# Zolotarev's rational filter for an occupied space

**Student:** I want the projector $P$ onto the occupied states of a Hamiltonian $H$ with a small gap. I know the contour method: put $n$ poles on a circle and sum resolvents. Why would I move the poles?

**Lecturer:** Let's fix the problem first. Shift and scale the energy, $x=(\varepsilon-c)/\rho$, so that occupied states lie in the pass band $|x|\le G$ and empty states in the stop band $|x|\ge 1/G$, with $0<G<1$. A filter is a rational function $r(x)$ with real coefficients, degree at most $n$ (the larger of numerator and denominator degree), $n$ even, and no real poles. Define its deviation

$$\delta=\max\Big(\max_{|x|\le G}|r-1|,\ \max_{|x|\ge 1/G}|r|\Big).$$

"Best" means least $\delta$. Since $r(H)$ and $P$ share eigenvectors, $\|r(H)-P\|\le\delta$ in the spectral norm.

**Student:** In subspace iteration I care about the ratio of stop to pass values, not about $\delta$.

**Lecturer:** The ratio follows. Write the trial subspace as vectors $c+Xc$, with $c$ occupied and $X$ mapping occupied to empty states. This needs a trial subspace of the occupied dimension whose projection onto the occupied space is invertible. Filtering replaces $X$ by $r(H_u)\,X\,r(H_o)^{-1}$, where $H_o$ and $H_u$ are the occupied and empty blocks in the variable $x$. For $\delta<1$ this gives

$$\|X_{\rm new}\|\le f\,\|X\|,\qquad f=\frac{\delta}{1-\delta}.$$

I minimise $\delta$ and then report this $f$; I don't minimise the ratio separately.

## The circle

**Student:** Then what does my circle give?

**Lecturer:** Take the trapezoidal nodes $z_j=e^{i\pi(2j-1)/n}$, so $z_j^n=-1$. For $|x|<1$, expand in powers of $x$. The mean of $z_j^{-k}$ vanishes unless $k=ln$ with integer $l$, when it is $(-1)^l$. Hence

$$\frac1n\sum_{j=1}^n\frac{z_j}{z_j-x}=\sum_{l\ge0}(-1)^l x^{ln}=\frac1{1+x^n}.$$

Both ends are rational, so the identity extends to all $x$ away from the poles. The deviation is $G^n/(1+G^n)$ on each band, reached at the band edges, so $f_{\rm circle}=G^n$.

## Two symmetric intervals

**Student:** For a small gap $G$ is close to 1, so that is slow. How do you find something better?

**Lecturer:** Use

$$t=\frac{1+x}{1-x},\qquad R=\left(\frac{1+G}{1-G}\right)^2 .$$

The points $x=-G,\,G$ go to $1/\sqrt R,\,\sqrt R$. The points $x=1/G,\,-1/G$ go to $-\sqrt R,\,-1/\sqrt R$, and $x=\infty$ goes to $-1$. So the pass band becomes $[1/\sqrt R,\sqrt R]$ and the stop band its mirror image. This map preserves rational degree. With $S=2r-1$, the task is to approximate $\operatorname{sgn}t$ on the two intervals with least error $E=2\delta$.

**Student:** And you'll now produce a function from nowhere?

**Lecturer:** From Jacobi's function $\mathrm{dn}(u,k)$. Let $k'=\sqrt{1-k^2}$, let $K=K(k)$ be the complete elliptic integral with modulus $k$, and let $K'=K(k')$. I use these standard properties for $0<k<1$:

- $\mathrm{dn}$ is even and falls from 1 to $k'$ on $0\le u\le K$.
- $\mathrm{dn}(u+K)=\mathrm{dn}(u-K)$ and $\mathrm{dn}(u+2iK')=-\mathrm{dn}\,u$.
- Its poles are simple and lie at $iK'$ plus integer multiples of twice $K$ and of $2iK'$.
- $\mathrm{dn}(u+K)=k'/\mathrm{dn}\,u$ and $\mathrm{dn}(u+iK')=-i\,\mathrm{cn}\,u/\mathrm{sn}\,u$.

Choose $k'=1/R$ and set $t=\sqrt R\,\mathrm{dn}(u,k)$. As $u$ runs from 0 to $K$, $t$ runs from $\sqrt R$ to $1/\sqrt R$. Adding $2iK'$ to $u$ changes the sign of $t$.

Now take a second modulus $\lambda$, with $\lambda'=\sqrt{1-\lambda^2}$, $\Lambda=K(\lambda)$, $\Lambda'=K(\lambda')$, fixed by

$$\frac{\Lambda'}{\Lambda}=n\frac{K'}{K}.$$

It exists because the left side falls continuously from $\infty$ to 0 as $\lambda$ goes from 0 to 1. Define

$$D=\frac{\lambda'}{\mathrm{dn}(n\Lambda u/K,\lambda)},\qquad S=\frac{2D}{1+\lambda'} .$$

**Student:** That's a function of $u$. Why is it rational in $t$, and of degree $n$?

**Lecturer:** $D$ is even in $u$ and has as periods twice $K$ and $4iK'$. On that lattice $\mathrm{dn}(u,k)$ is even with two poles per cell, and every even elliptic function is a rational function of such a function. Per cell $D$ has $2n$ poles, so its degree in $t$ is $2n/2=n$. Adding $2iK'$ to $u$ adds $2i\Lambda'$ to the argument of the second $\mathrm{dn}$, so $D$ changes sign and $S$ is odd in $t$. It is real on a real interval, so its coefficients are real.

The poles are the zeros of $\mathrm{dn}(n\Lambda u/K,\lambda)$. They give

$$t_j=-i\sqrt R\,\frac{\mathrm{cn}(v_j,k)}{\mathrm{sn}(v_j,k)},\qquad v_j=\frac{(2j-1)K}{n},\qquad j=1,\dots,n.$$

Since $n$ is even, no $v_j$ equals $K$, so these are $n$ distinct, finite, nonzero imaginary numbers. Back in $x$,

$$x_j=\frac{t_j-1}{t_j+1},\qquad |x_j|=1 .$$

**Student:** So they're still on my circle!

**Lecturer:** Yes. Partial fractions give $r(x)=r(\infty)+\sum_j w_j/(x-x_j)$, with $w_j$ the residue at $x_j$. Applying $r(H)$ therefore uses $n$ shifted linear solves per vector.

## Why nothing in the class does better

**Student:** You've shown me a filter. You haven't shown me the best one.

**Lecturer:** Look at $u=iK/n$ for integer $i=0,\dots,n$ (here $i$ is an index). There $D$ alternates $\lambda',1,\lambda',\dots,\lambda'$. Thus $S-1$ alternates $-E,+E,\dots,-E$ on the pass band, where

$$E=\frac{1-\lambda'}{1+\lambda'} .$$

By oddness the errors on the stop band have the opposite signs.

Suppose a competitor $\tilde S$ has error below $E$ on both intervals. At each extreme point, $S-\tilde S$ has the sign of the error of $S$. That forces $n$ zeros in each interval. At $t=1/\sqrt R$ the sign is negative and at $t=-1/\sqrt R$ it is positive, so there is another zero in between, because neither function has a real pole. The total is at least $2n+1$ zeros. But the numerator of $S-\tilde S$ has degree at most $2n$, so it would vanish identically, contradicting the smaller error. Hence $E$ is the least error and $\delta=E/2$.

The edge values are $r(G)=1-\delta$ and $r(1/G)=\delta$, so $f=\delta/(1-\delta)$ is attained by a pair of states at the two gap edges.

## From elliptic integrals to an exponential

**Student:** I can't read a convergence rate off $\lambda'$.

**Lecturer:** We need two classical facts. For a modulus $\kappa$ with complementary modulus $\kappa'$, let the nome be $h=\exp[-\pi K(\kappa')/K(\kappa)]$. Then

$$\kappa=4\sqrt h\prod_{p=1}^{\infty}\left(\frac{1+h^{2p}}{1+h^{2p-1}}\right)^4<4\sqrt h .$$

Landen's transformation says that the modulus $(1-\kappa')/(1+\kappa')$ has nome $h^2$.

Put $q=\exp(-\pi K'/K)$. By the choice of $\lambda$, its nome is $q^n$. So $E$, as a modulus, has nome $q^{2n}$, and

$$E=4q^n\prod_{p=1}^{\infty}\left(\frac{1+q^{4np}}{1+q^{4np-2n}}\right)^4<4q^n .$$

Apply the same inequality to the modulus $k'=1/R$, whose nome is $\exp(-\pi K/K')$:

$$\frac1R<4\exp\!\left(-\frac{\pi}{2}\frac{K}{K'}\right)
\ \Longrightarrow\ \frac{\pi}{2}\frac{K}{K'}<\ln 4R
\ \Longrightarrow\ \frac{K'}{K}>\frac{\pi}{2\ln 4R}.$$

Combining the two,

$$\boxed{\ \delta<B=2\exp\!\left(-\frac{\pi^2 n}{2\ln 4R}\right),\qquad f=\frac{\delta}{1-\delta}<\frac{B}{1-B}\quad(B<1)\ }$$

**Student:** So $B$ is a bound on $\delta$, and $f$ is close to it when $\delta$ is small. What does a small gap do to the rate?

**Lecturer:** Let the occupied spectrum have width $W$, with gap $E_g$ above it. Put $c$ at its centre. The band edges require $\rho G=W/2$ and $\rho/G=W/2+E_g$, so

$$G=\sqrt{\frac{W}{W+2E_g}},\qquad \rho=\sqrt{\frac W2\left(\frac W2+E_g\right)} .$$

For $E_g/W\to0$, $-\ln G\to E_g/W$ and $R\to4(W/E_g)^2$ to leading order. The decay rates per pole are then

$$\text{circle: }\frac{E_g}{W},\qquad\text{Zolotarev bound: }\frac{\pi^2}{4\ln[4(W/E_g)]} .$$

At fixed target, the circle's pole count grows as $W/E_g$; the count that suffices by the bound grows as $\ln[4(W/E_g)]$.

## Germanium's gap

**Student:** Give me numbers for Ge, and a check that doesn't use elliptic functions.

**Lecturer:** Take a model spectrum whose gap is set to the fundamental gap of Ge, $E_g=$ 0.66 eV at 300 K (compiled value, Wing 2021). Assume an occupied width $W=$ 12 eV, with no states below it. The filter has $n=$ 16 poles and serves all $k$-points. Then $G=$ 0.9492 and $R=$ 1470.

For the check, $2t/(1+t^2)$ maps $[1/\sqrt{R_0},\sqrt{R_0}]$, with $R_0=R$, onto $[2\sqrt{R_0}/(1+R_0),\,1]$. It rises to 1 at $t=1$ and falls back. Rescale the image to a symmetric interval with end-point ratio $R_1$, and repeat:

$$R_{j+1}=\frac{1+R_j}{2\sqrt{R_j}} .$$

Each step doubles the degree and the number of monotone pieces. Four steps give degree 16, the required alternation and no real poles. The zero count above therefore applies to this function too, so $E=(R_4-1)/(R_4+1)$.

| Quantity | Value |
|---|---|
| $\delta$ from the four steps | 2.24 × 10⁻⁴ |
| Bound $B$ | 2.24 × 10⁻⁴ |
| Zolotarev factor $f$ | 2.24 × 10⁻⁴ |
| Circle factor $G^n$ | 0.434 |

**Student:** How many poles would my circle need to match that $f$?

**Lecturer:** Solve $G^{n}\le f$ for even $n$: the smallest is 162, against 16 for Zolotarev's filter. These numbers belong to the model with the assumed width $W$. In it, one application of the Zolotarev filter multiplies the norm of the empty-state admixture $X$ by at most 2.24 × 10⁻⁴.

As the gap closes, the circle's factor approaches 1, while the Zolotarev factor stays far below it throughout the plotted range. The curves show $G^n$ and $f$ against $E_g$, with $n=$ 16 poles and the assumed width $W=$ 12 eV held fixed. The vertical line marks the model's gap of 0.66 eV.

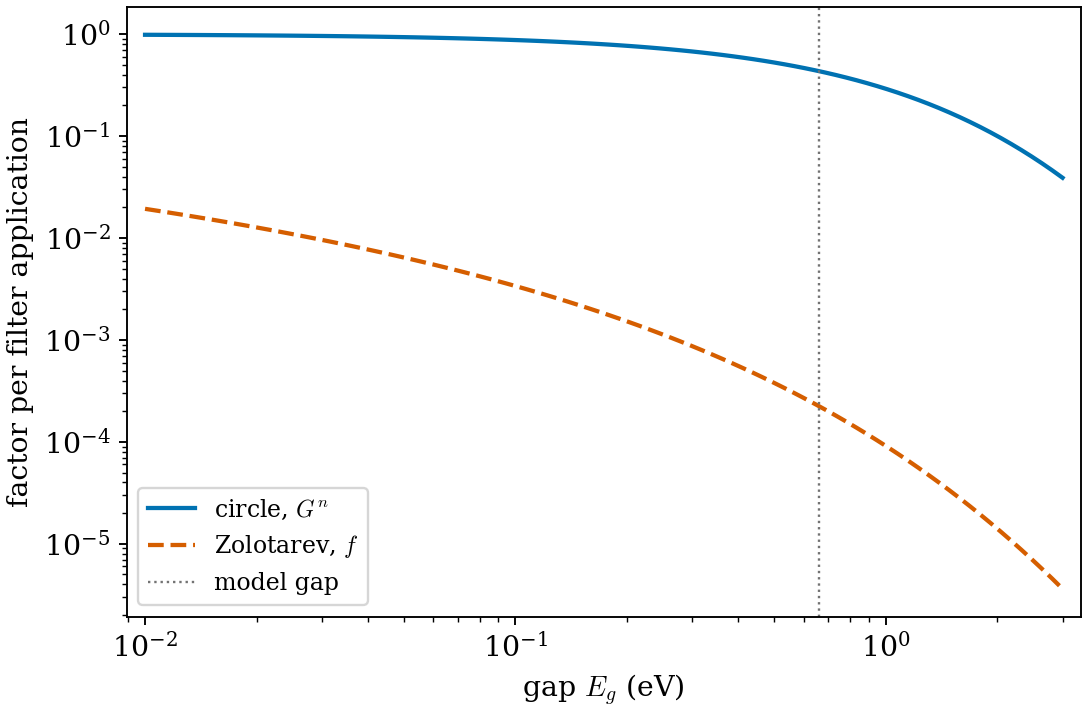

